1. Model and conventions

I consider one species of point defect, the self-interstitial, in a crystal that fills x > 0 and is oxidized or nitrided at the plane x = 0. Its concentration is C(x,t), its equilibrium concentration is C*, and I work with the excess u = C − C*.

My premises are these. From t = 0 on, the surface reaction injects a constant flux g > 0, counted in defects per unit area and time. The interface removes a flux k(C − C*), with a constant recombination velocity k > 0. The diffusivity D and the concentration C* are constant and uniform, the bulk has no sources, traps or recombination, and the interface stays at x = 0. The crystal starts in equilibrium. Counting flux as positive into the crystal, I have

∂u/∂t = D ∂²u/∂x² for x > 0,  (1)

−D ∂u/∂x = g − k uₛ at x = 0,  (2)

with u(x,0) = 0 and u → 0 as x → ∞. Here uₛ(t) = u(0,t) is the surface excess, and I call S = uₛ/C* the supersaturation. The results hold under these premises; in section 9 I replace the half-space by a slab and keep the rest.

2. Dimensional analysis

The problem for u does not contain C*, and it is linear in g. I can therefore treat the number of defects as a dimension beside length and time. The six quantities u, g, k, D, x and t then form three dimensionless groups. The three parameters supply one length, one time and one concentration:

ℓ = D/k,  τ = D/k² = ℓ²/D,  u∞ = g/k.

With the diffusion length L = √(Dt), I choose the groups

u/u∞,  z = L/ℓ = k√(t/D) = √(t/τ),  η = x/(2L).

At the surface η = 0, so the answer must have the form uₛ = (g/k)F(z), with a single function F for all parameter values.

Two limiting forms follow before any calculation. If uₛ is to be independent of k, F must be proportional to z, and uₛ is proportional to g√(t/D). If uₛ is to be independent of D, F must be constant, and uₛ is proportional to g/k.

No dimensionless number can be built from k and D alone. Calling an interface slowly recombining is thus a comparison of ℓ with another length, which in the half-space is L. The ratio k/D fixes the diffusion length at which the behaviour changes, and D is needed in addition to turn that length into a time.

3. The solution

I take the Laplace transform in time, with variable s and q = √(s/D). The solution of (1) that decays with depth is proportional to exp(−qx), and (2) fixes its amplitude:

ũ(x,s) = g exp(−qx)/[s(k + Dq)].  (3)

To invert this I write 1/(k + Dq) = (1/k) ∫₀^∞ exp(−w − qℓw) dw and use the standard pair in which exp(−qa)/s is the transform of erfc(a/(2L)). With a = x + ℓw this gives

u = (g/k) ∫₀^∞ exp(−w) erfc(η + w/(2z)) dw.  (4)

I integrate by parts and substitute w = 2zy. The result is

u = (g/k)[erfc η − exp(−η²) f(η + z)],  (5)

where

f(z) = exp(z²) erfc z = (2/√π) ∫₀^∞ exp(−y² − 2zy) dy.  (6)

Setting η = 0 identifies F = 1 − f, so that

uₛ(t) = (g/k)[1 − exp(k²t/D) erfc(k√(t/D))].  (7)

The integral in (6) shows that f is positive, decreasing and convex, with f(0) = 1 and f → 0 as z → ∞. Hence F rises from 0 to 1 and is concave in z, and the surface excess approaches g/k from below without overshoot. By (2), F is the fraction of the injected flux that recombines at a given instant, and f is the fraction that enters the crystal. Differentiating exp(z²) erfc z gives a relation that I use repeatedly:

F′(z) = −f′(z) = 2/√π − 2z f(z).  (8)

4. Small z

I expand exp(−2zy) in (6) and integrate term by term. The Gaussian moments give f = Σ (−z)ⁿ/Γ(1 + n/2), summed over n ≥ 0, and therefore

F = 2z/√π − z² + 4z³/(3√π) − …  (9)

In the original variables this reads

uₛ = 2g√(t/(πD)) [1 − (√π/2)z + (2/3)z² − …].  (10)

I call the prefactor the early form. It contains no k, and it is the solution for an interface that does not recombine at all. The leading correction is −gkt/D, which is linear in time and first order in k.

For a positive argument, the Taylor remainder of a decaying exponential has the sign of the first omitted term and is smaller in magnitude. The weight exp(−y²) is positive, so the series (9) inherits this property, and successive partial sums bracket F at every z > 0. In particular,

2z/√π − z² < F < 2z/√π.

The surface excess thus falls short of the early form by less than the fraction (√π/2)z. For a tolerance ε, the condition t ≤ 4ε²τ/π is sufficient for the early form to hold within that fraction.

5. Large z

Now I expand the other factor in (6), exp(−y²), and integrate against exp(−2zy). This gives

f = (1/(√π z)) [1 − 1/(2z²) + 3/(4z⁴) − …].  (11)

The magnitude of the ratio of term n + 1 to term n is (2n + 1)/(2z²), which grows without bound, so the series is asymptotic and does not converge. The remainder argument of section 4 still applies, and successive partial sums bracket f. For the surface excess I obtain

uₛ = (g/k)[1 − √(D/(πk²t)) + …],  (12)

with the bounds

1 − 1/(√π z) < F < 1 − 1/(√π z) + 1/(2√π z³).

The plateau g/k is the excess at which recombination balances injection. The deficit below it decays as t^(−1/2), so τ is a crossover time and not the time constant of an exponential. The origin of the power law is visible in the flux that enters the crystal, gf ≈ (g/k)√(D/(πt)). This equals the surface flux of the profile (g/k) erfc η, which belongs to a surface held at the excess g/k. The deficit is the part of the injection that goes into filling ever deeper layers.

The condition t ≥ τ/(πε²) is sufficient for uₛ to lie within the fraction ε of the plateau. This time exceeds the limit found for the early form by the factor 1/(4ε⁴). Halving the tolerance therefore widens the ratio of the two guaranteed limits sixteenfold.

6. Each parameter in turn

I define the logarithmic slope m(z) = zF′/F. Since F is increasing and concave with F(0) = 0, it satisfies 0 < m < 1. The series (9) and (11) give

m = 1 − (√π/2)z + O(z²) for small z,

m = 1/(√π z) + 1/(πz²) + O(z⁻³) for large z.

Logarithmic differentiation of uₛ = (g/k)F(k√(t/D)), with the other variables held fixed each time, yields

∂ln uₛ/∂ln g = 1,  ∂ln uₛ/∂ln t = m/2,

∂ln uₛ/∂ln k = m − 1,  ∂ln uₛ/∂ln D = −m/2.  (13)

Time. The local growth exponent goes from 1/2 at the start to 0 on the plateau. The early form meets the plateau where 2z/√π = 1, that is, at

z× = √π/2,  t× = πτ/4 = πD/(4k²).  (14)

Two further measures of the crossover are the half-saturation point F = 1/2 and the point m = 1/2, where the growth exponent is 1/4.

Recombination velocity. For k → 0 at fixed t and D, the factor 1/k in (7) cancels against F, and uₛ = 2g√(t/(πD)) − gkt/D + O(k²) stays finite. For k → ∞, uₛ = g/k − (g/k²)√(D/(πt)) + O(k⁻⁴), and the surface is pinned at equilibrium in the limit. The crossover lies at k× = √(πD/(4t)). Lowering k raises the plateau as 1/k but delays the crossover as 1/k², and it leaves the early form unchanged.

Diffusivity. Large D means small z. The defects are then carried away from the surface, uₛ falls as D^(−1/2), and the leading correction is again −gkt/D. Small D means large z, with uₛ tending to g/k and a deficit proportional to √D. The crossover lies at D× = 4k²t/π.

Diffusivity at fixed k/D. If k is varied in proportion to D, the two exponents in (13) add to m/2 − 1. The surface excess then falls as D^(−1/2) at small z and as 1/D at large z.

Flux. The flux multiplies the whole solution and shifts none of these crossovers.

The surface history (7) contains the three parameters through the two combinations g/k and D/k². The replacement of (g, k, D) by (λg, λk, λ²D) leaves both unchanged for any λ > 0, while it multiplies ℓ by λ. A record of uₛ(t) alone therefore cannot determine k/D.

7. Depth profile and stored defects

For small z at fixed η, I substitute w = 2zy in (4) and expand exp(−2zy):

u = (g/k)[2z J₀(η) − 4z² J₁(η) + O(z³)],

where Jₙ(η) = ∫₀^∞ yⁿ erfc(η + y) dy. The values J₀(0) = 1/√π and J₁(0) = 1/4 reproduce the first two terms of (9).

For large z at fixed η, I expand the error function in (4) to first order in w/(2z). The mean of w under the weight exp(−w) is 1, so

u = (g/k)[erfc((x + ℓ)/(2L)) + O(z⁻²)].

To this order the crystal behaves as if the excess were held at g/k on a plane a distance ℓ outside the real surface. This gives ℓ a meaning as an extrapolation length.

The stored excess per unit area is Q = ∫₀^∞ u dx. Integrating (1) over depth and using (2) gives dQ/dt = gf. With dt = 2τz dz and relation (8), this integrates to Q = gτ(2z/√π − F). The retained fraction of all the defects injected so far is then

R = Q/(gt) = (2z/√π − F)/z².  (15)

Its limits are

R = 1 − 4z/(3√π) + O(z²) for small z,

R = 2/(√π z) − 1/z² + O(z⁻³) for large z.

The store grows as t at first and as √t later, so it keeps growing while the surface excess saturates. The point R = 1/2 marks the crossover for the store. The effective depth Q/uₛ = LzR/F tends to (√π/2)L at small z and to (2/√π)L at large z. In both limits the depth of the supersaturated layer is set by L and is independent of k.

8. Time to reach a threshold

Suppose that a process at the surface, such as the growth of a stacking fault, requires the excess to exceed a fixed value uₜₕ, and that it does not disturb the defect field. I put θ = kuₜₕ/g. The threshold is reached when F(z) = θ, which has one solution for θ < 1 and none for θ ≥ 1. The flux must therefore exceed g₀ = kuₜₕ.

For large flux, θ is small. Inverting (9) gives z = (√π/2)θ[1 + πθ/4 + O(θ²)], and so

tₜₕ = (πDuₜₕ²/(4g²)) [1 + πθ/2 + O(θ²)].  (16)

The leading term is independent of k, and recombination enters as a delay of relative size πθ/2.

For a flux just above g₀, the quantity δ = 1 − θ = (g − g₀)/g is small. From (11) I get 1/(πf²) = z² + 1 + O(z⁻²), and setting f = δ gives

tₜₕ = τ[1/(πδ²) − 1 + O(δ²)].  (17)

The waiting time diverges as (g − g₀)⁻². Between the two limits, differentiation of F(z) = θ gives ∂ln tₜₕ/∂ln g = −2/m, which is below −2 because m < 1. Doubling the flux thus shortens the wait by more than a factor of 4.

9. Finite thickness

A slab of thickness W adds one dimensionless group, B = W/ℓ = kW/D. I take two conditions at the back face: reflecting, with ∂u/∂x = 0, and absorbing, with u = 0. The transformed profiles are proportional to cosh(q(W − x)) and sinh(q(W − x)), and (2) gives

ũₛ = g/[s(k + Dq tanh(qW))] (reflecting),

ũₛ = g/[s(k + Dq coth(qW))] (absorbing).  (18)

For short times I expand in exp(−2qW). The zeroth order is the half-space result. The first order is ±2gDq exp(−2qW)/[s(k + Dq)²], with the upper sign for the reflecting face. Since Dq/(k + Dq)² is the derivative of k/(k + Dq) with respect to k, this term is ±2 ∂(kũ)/∂k, with ũ taken from (3) at x = 2W. Inverting with (5), I find the leading correction

Δuₛ = ±2(g/k) z exp(−ω²) F′(z + ω),  ω = W/L = B/z.  (19)

It is the contribution of an image source at distance 2W. The factor exp(−ω²) suppresses it for t ≪ W²/D, that is, for z ≪ B. The half-space tail (12) therefore has the window 1 ≪ z ≪ B, which requires B ≫ 1.

The steady state follows from the limit of sũₛ as s → 0. With an absorbing back face it is (g/k)B/(1 + B). This is (gW/D)(1 − B + …) for a thin slab and (g/k)(1 − 1/B + …) for a thick one. At the crossover B = 1 the two faces remove equal fluxes.

With a reflecting back face the steady state is g/k for every thickness. The other poles of (18) lie at s = −Dμₙ²/W², where μ₁ < μ₂ < … are the positive roots of μ tan μ = B. Summing the residues gives

uₛ = (g/k)[1 − Σ 2B exp(−μₙ²Dt/W²)/(μₙ² + B² + B)].  (20)

The final approach is now exponential, with time constant t₁ = W²/(Dμ₁²). For small B, the expansion μ² + μ⁴/3 + … = B gives t₁ = (W/k)(1 + B/3 + …). For large B, μ₁ = (π/2)(1 − 1/B + …) gives t₁ = (4W²/(π²D))(1 + 2/B + …). The thin slab relaxes at a rate set by recombination, and the thick slab at a rate set by diffusion.

10. Numbers for a slowly recombining interface

The given ratio is k/D = 0.01 μm⁻¹, so ℓ = 100 μm. For times and concentrations I use a model crystal with the assumed values D = 10⁻⁸ cm²/s, g = 10⁷ cm⁻² s⁻¹ and C* = 10¹² cm⁻³. The values of z and L in the first list follow from k/D alone; every time and concentration belongs to the model. The model has k = 1.00 × 10⁻⁶ cm/s, τ = 10000 s and g/k = 1.00 × 10¹³ cm⁻³, so its supersaturation saturates at S = 10.

Solving each crossover condition with (7), (8) and (15), I obtain:

uₛ at 0.90 of the early form: z = 0.123, L = 12.3 μm, t = 152 s
Half saturation, F = 1/2: z = 0.769, L = 76.9 μm, t = 5910 s
Asymptotes meet: z = 0.886, L = 88.6 μm, t = 7850 s
Growth exponent 1/4: z = 0.925, L = 92.5 μm, t = 8550 s
Half retained, R = 1/2: z = 1.24, L = 124 μm, t = 1.54 × 10⁴ s
F = 0.90: z = 5.55, L = 555 μm, t = 3.09 × 10⁵ s
F = 0.95: z = 11.2, L = 1120 μm, t = 1.26 × 10⁶ s

The four central measures, from half saturation to half retention, span a factor of 2.6 in time. The interval in which uₛ is more than the fraction 0.1 below both limiting forms spans a factor of 2000. Where the asymptotes meet, the surface excess is 0.539 of the value that both predict.

How long does the surface take to pass from the early form to the plateau? The plot shows the supersaturation from (7) against time for the model, with τ = 10000 s and g/(kC*) = 10 held fixed, together with the two limiting forms, which meet at t× = 7850 s. The full solution lies below both throughout: it stays within the fraction 0.1 of the early form until 152 s, but comes within the same fraction of the plateau only at 3.09 × 10⁵ s.

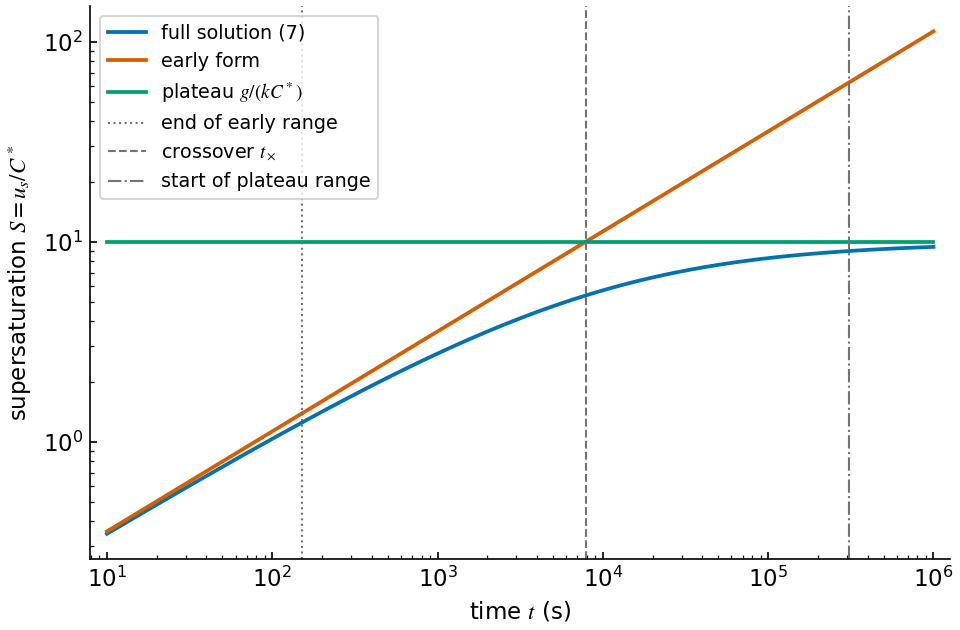

The history of the model runs as follows:

t = 10 s: z = 0.0316, S = 0.347, m = 0.973, R = 0.977
t = 100 s: z = 0.100, S = 1.04, m = 0.917, R = 0.929
t = 1000 s: z = 0.316, S = 2.76, m = 0.767, R = 0.804
t = 10⁴ s: z = 1, S = 5.72, m = 0.477, R = 0.556
t = 10⁵ s: z = 3.16, S = 8.29, m = 0.189, R = 0.274

At 1000 s the small-z bounds place S between 2.57 and 3.57. At 10⁵ s the large-z bounds place it between 8.22 and 8.31. Doubling k at fixed D multiplies the surface excess by 0.922 at 100 s and by 0.550 at 10⁵ s, compared with the limits 1 and 1/2. For a treatment lasting 1000 s the crossover velocity is k× = 2.80 × 10⁻⁶ cm/s, which is 2.8 times the model's k, so this treatment ends on the early side of the crossover.

For an assumed threshold S = 2, the flux must exceed g₀ = 2.00 × 10⁶ cm⁻² s⁻¹, and the model has θ = 0.20. The root of F = θ gives tₜₕ = 447 s. The leading term of (16) gives 314 s, and its first correction raises this to 413 s.

Finally I take a wafer of thickness W = 500 μm, for which B = 5.0. The image term (19) reaches the fraction 0.01 of the half-space excess at z = 2.95, or t = 8.70 × 10⁴ s, when F = 0.818. This is later than all four central crossovers and earlier than the half-space time for F = 0.90, so the back face affects the final approach to saturation. With a reflecting back face, (20) reaches 0.90 of g/k at 1.66 × 10⁵ s, against 3.09 × 10⁵ s in the half-space, and the final time constant is t₁ = 1.45 × 10⁵ s. With an absorbing back face the surface excess levels off at 0.833 of g/k, which is S = 8.33.